# Which silicon dose gives my GaAs layer enough electrons?

**Question:** I'm planning an n-type layer in GaAs, made by implanting silicon and annealing. The device needs $3\times10^{13}$ electrons per cm². I have a plot of electrons against dose, but how do I get a dose out of it? And why not just go high to be safe?

**Answer:** Start from the requirement, not from the dose. In panel (b), follow the dotted line to the right until it meets the solid black curve, then drop to the axis. The axis is logarithmic, so halfway between the 10 and 20 ticks is about 14, not 15.

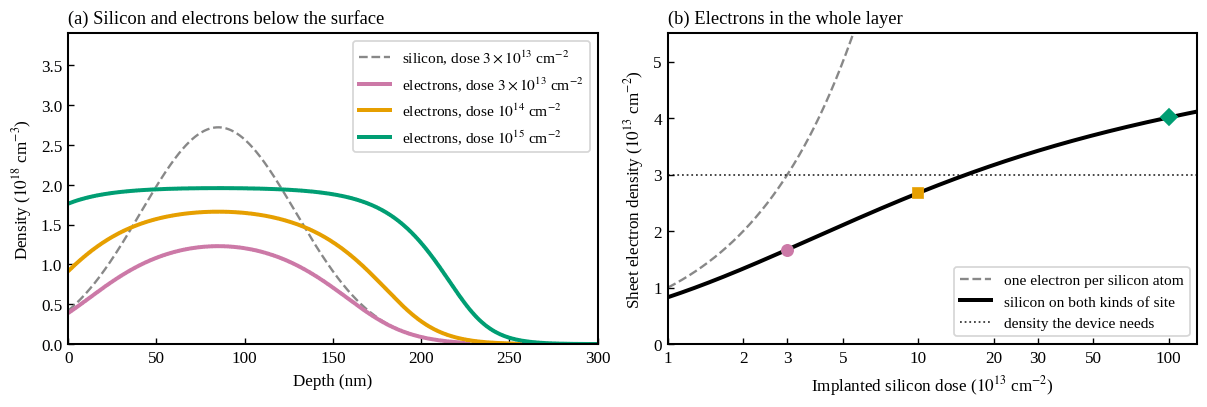

Call your reading $d$, in units of $10^{13}$ cm⁻². You can check it by counting atoms. Silicon on a gallium site gives an electron; silicon on an arsenic site takes one away. With $d$ silicon atoms and 3 electrons left over, the two groups are

$$\text{donors}=\frac{d+3}{2},\qquad \text{acceptors}=\frac{d-3}{2}.$$

If you read the crossing well, donors outnumber acceptors by about three to two.

The grey dashed curve in (b) assumes that every atom is a donor. Panel (a) shows where that works. Compare the pink curve with the dashed silicon profile for the same dose: they merge in the deep tail, where silicon is sparse, and separate most at the peak. During the anneal, a high electron density favours the arsenic site, so crowded silicon increasingly cancels its own doping.

**How exact must the dose be?** Allow 10% either way on the electron count, from 2.7 to 3.3. On the black curve, that runs from the orange square to a dose of about 25, a factor of 2.5 in silicon. This flatness has two consequences:

- A small error in the implanter's dose hardly matters.
- A small error in the calculated electron count moves the required dose a lot.

The second matters here, because 10% is a realistic error. The curve comes from an idealised model with the silicon in equilibrium between the two sites. Near the orange square's dose, a 0.7 V surface barrier would remove about 12% of the electrons after cooling, while the attraction between electrons and silicon ions, left out of the model, would add roughly 11%. These nearly cancel, so I'd keep the target at 3 but not trust the dose to two digits. The model also leaves out implant damage, and its ceiling of $2\times10^{18}$ electrons per cm³ is a typical round value that shifts with the anneal and the arsenic supply.

**Why not go high?** Compare the orange square and the teal diamond in (b): ten times the silicon raises the electron count only from 2.7 to 4.0. Most of the added silicon cancels itself. Panel (a) shows where the few extra electrons go. The top rises only a little, but on the deep side the teal curve falls through 1.0 some 40 nm further in than the orange one. About half of the extra electrons lie deeper than 150 nm, and that makes the layer harder for a gate to switch off.

You also pay in scattering. At the teal diamond there are 100 silicon atoms for about 4 electrons, or 25 per electron. At your crossing the ratio is $d/3$. Since both donors and acceptors are charged, more of them per electron generally means lower mobility.

**What I'd do:** implant three test pieces, at $1\times10^{14}$, $d\times10^{13}$ and $2.5\times10^{14}$ cm⁻². Anneal them exactly as you will the device, measure the sheet electron density, and choose the lowest dose that meets your requirement.

If a later design needs $5\times10^{13}$ electrons per cm², don't chase it with dose: the black curve is still well short at the right edge. Spread the silicon over a greater depth instead, for example with several implant energies. Less crowded silicon yields more electrons per atom, provided your device can accept a thicker layer.